**Problem.** A Haldane-type honeycomb model of independent electrons has its lower band filled. For each string of wavevectors along $b_2$, at position $s_1$, the Berry phase $\phi_2$ gives a mean electron position $\phi_2/2\pi$, defined up to whole cells. Averaging it over one period of $s_1$ gives $x_2$, the electronic polarization coordinate along $a_2$. The sublattice energy $M$ labels the curves.

(a) For $M=4.4$ meV, how does $x_2$ change when the averaging window moves as drawn?
(b) A program computes strings only at $s_1=0, 0.25, 0.5, 0.75, 1$, and joins them by choosing, at each step, the branch nearest to the previous value. What winding does it find for $M=4.4$ meV?
(c) You may add one string. Where?

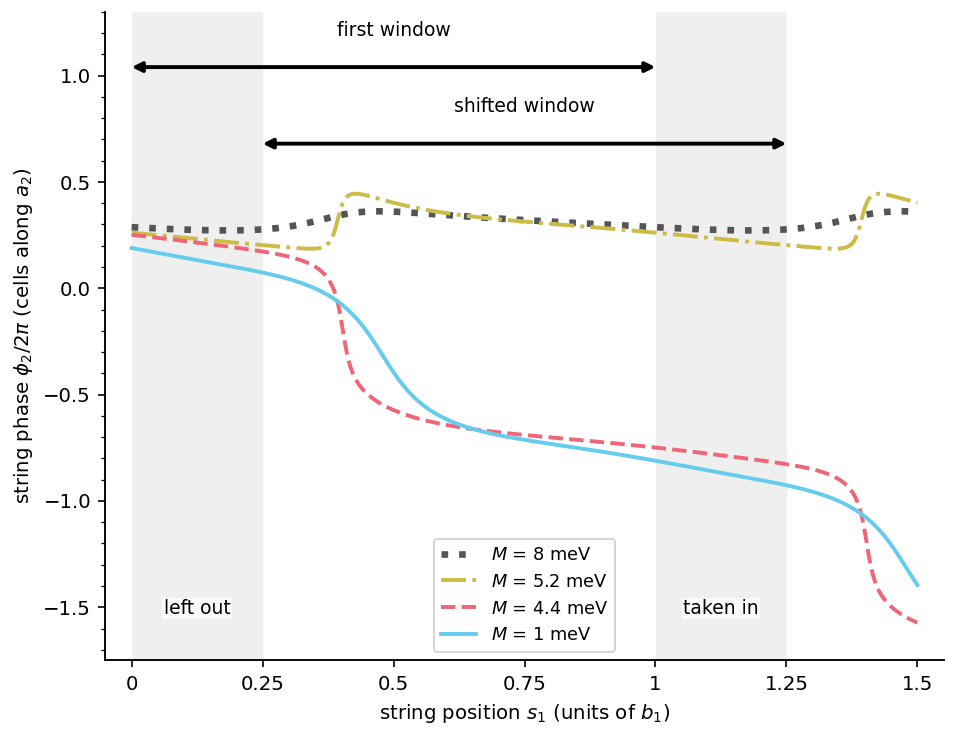

**Solution.**

**(a)** The two windows share everything between the grey strips, so only the strips matter. Follow the dashed curve from any point in the left strip to the point one period later: the vertical offset is the same throughout, one cell downward. This offset is the Chern number, $C=-1$. The strips are a quarter period wide, hence

$$\Delta x_2 = 0.25\times(-1) = -0.25 .$$

The window's origin is therefore a real setting of the method: two polarizations can be compared only if both use the same one.

**(b)** The critical step is from 0.25 to 0.5. The dashed curve goes from about $0.17$ to $-0.57$, a change of $-0.74$. The program knows each phase only modulo 1, so it prefers the shorter move, $-0.74+1=+0.26$, and places the third string at $0.43$. The remaining steps are small and are followed correctly. The sum closes:

$$-0.08+0.26-0.12-0.06=0 .$$

The program reports $C=0$, and the shift found in (a) disappears with it.

Compare its points with the dash-dotted curve at the same five positions: they nearly coincide. The coarse mesh has turned the $M=4.4$ meV insulator into a convincing copy of the one at 5.2 meV, on the other side of the gap closing at 4.8 meV. On the solid curve the same mesh succeeds, though its largest step is only just below half a cell.

**(c)** Both new steps must be shorter than half a cell. The added value $v$ must satisfy

$$0.17-v<0.5,\qquad v-(-0.57)<0.5,$$

so $-0.33<v<-0.07$. Find this range on the steep part of the dashed curve: it spans only a few hundredths in $s_1$, around 0.4. The midpoint of the interval, 0.375, misses it. The curve there is still above zero, so the next step, down to $-0.57$, exceeds half a cell and the program again reports $C=0$.

The string spacing should thus be set by the steepest fall of the phase, not by its average slope. The dashed and solid curves both fall by one cell per period, but the one nearer the gap closing needs the finer mesh.